**Student:** To rank electron acceptors such as O₂ and SO₂, I would use the electron affinity. What does the electrophilicity index add?

**Lecturer:** It answers a different question. Fix the nuclei, and let the ionisation energy $I$ and electron affinity $A$ satisfy $I>A>0$. Gaining $x=-1,0,1$ electrons changes the energy by $I,0,-A$. The parabola through these points is

$$\Delta E(x)=\mu x+\tfrac12\eta x^2,\qquad \mu=-\frac{I+A}{2},\qquad \eta=I-A,$$

with chemical potential $\mu$ and hardness $\eta$, defined here without a factor $1/2$. A reservoir at zero chemical potential supplies electrons at no cost, so we minimise $\Delta E$ alone. Since $\eta>0$, the minimum lies where $\mu+\eta x=0$, and its depth defines the index:

$$x_*=-\frac{\mu}{\eta},\qquad \omega=-\Delta E(x_*)=\frac{\mu^2}{2\eta}=\frac{(I+A)^2}{8(I-A)}.$$

**Student:** You chose that parabola. Show me a Hamiltonian.

**Lecturer:** Take one orbital of energy $\varepsilon$, with repulsion $U>0$ between its two electrons:

$$H=\varepsilon(n_\uparrow+n_\downarrow)+Un_\uparrow n_\downarrow.$$

Each occupation is 0 or 1, so zero, one and two electrons have energies $0$, $\varepsilon$ and $2\varepsilon+U$. Call the one-electron states neutral. Then $I=-\varepsilon$ and $A=-\varepsilon-U$, giving $\mu=\varepsilon+U/2$ and $\eta=U$.

Define the excess electron number $q=n_\uparrow+n_\downarrow-1$. Because $n_\sigma^2=n_\sigma$ for either spin, $n_\uparrow n_\downarrow=q(q+1)/2$. Hence

$$H-\varepsilon=\mu q+\tfrac12Uq^2=\tfrac12U(q-x_*)^2-\omega.$$

The parabola has become an operator identity, with $\omega=(2\varepsilon+U)^2/(8U)$.

**Student:** But any three such points fit a parabola.

**Lecturer:** That is why this model represents every pair $I>A>0$. Evaluate the identity on the anion, where $q=1$ and $H-\varepsilon=-A$:

$$\omega-A=\tfrac12U(1-x_*)^2=\frac{9(A-I/3)^2}{8(I-A)}\ge0.$$

Subtracting $A$ from the general formula gives the same square. Equality holds only at $A=I/3$, where $x_*=1$: the vertex falls on the anion.

**Student:** For $A<I/3$ we have $1/2<x_*<1$, so the vertex needs a fractional electron. Can't a statistical mixture reach it?

**Lecturer:** Average the identity over a mixture with $\langle q\rangle=x$:

$$\langle H\rangle-\varepsilon=\Delta E(x)+\tfrac12U\left(\langle q^2\rangle-x^2\right).$$

The variance costs energy. If the cation has probability $p$, the anion has $p+x$, and the average is $-Ax+Up$. For $0\le x\le1$ the best choice is $p=0$, giving the straight line $-Ax$. No mixture lies below the lowest eigenvalue, so the largest energy release is $A$. The index is an upper bound on it.

**Student:** Does the bound at least rank molecules in the same order?

**Lecturer:** Try three model molecules with assumed $\varepsilon$ and $U$. Energies are in eV.

| Model | $\varepsilon$ | $U$ | $I$ | $A$ | $x_*$ | $\omega$ | $\omega-A$ |
|---|---|---|---|---|---|---|---|
| X | −12 | 11.5 | 12.0 | 0.5 | 0.543 | 1.70 | 1.20 |
| Y | −9 | 8 | 9.0 | 1.0 | 0.625 | 1.56 | 0.56 |
| Z | −9 | 6 | 9.0 | 3.0 | 1.000 | 3.00 | 0 |

These numbers describe the models, not O₂ or SO₂. Model Z has $A=I/3$ and attains the bound.

**Student:** And X has a larger index than Y, although it binds an extra electron less strongly.

**Lecturer:** Yes, so the orders can differ. The affinity is the energy released on capturing one whole electron; the index is the depth of the parabola, which depends on $I$ as well.

The affinity $A$ varies along the horizontal axis of the plot, which shows $\omega$ at fixed $I=12.0$ eV, as in X, and at fixed $I=9.0$ eV, as in Y and Z. Each curve stays above the line $\omega=A$ except where it touches it at $A=I/3$, as model Z does. At small $A$ the larger $I$ gives the higher curve, which puts X above Y despite its smaller affinity.

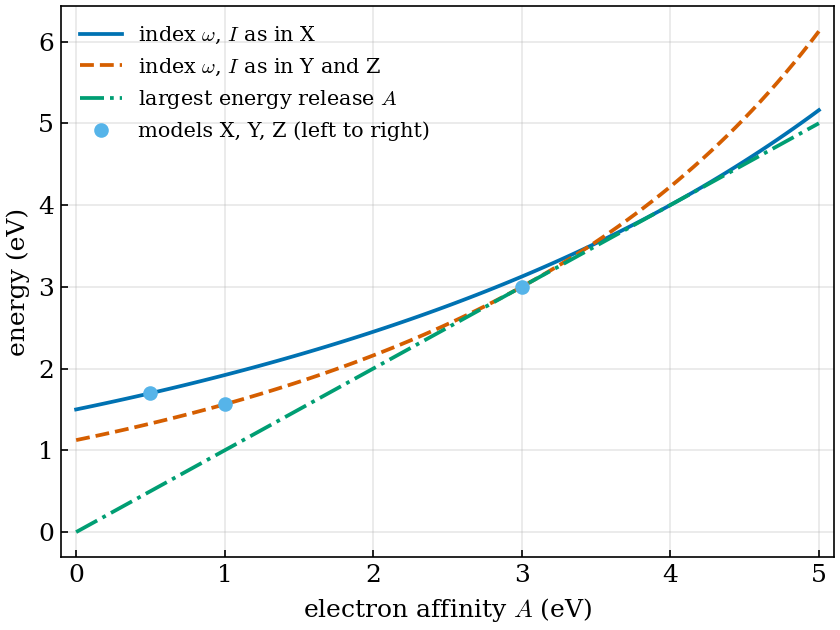

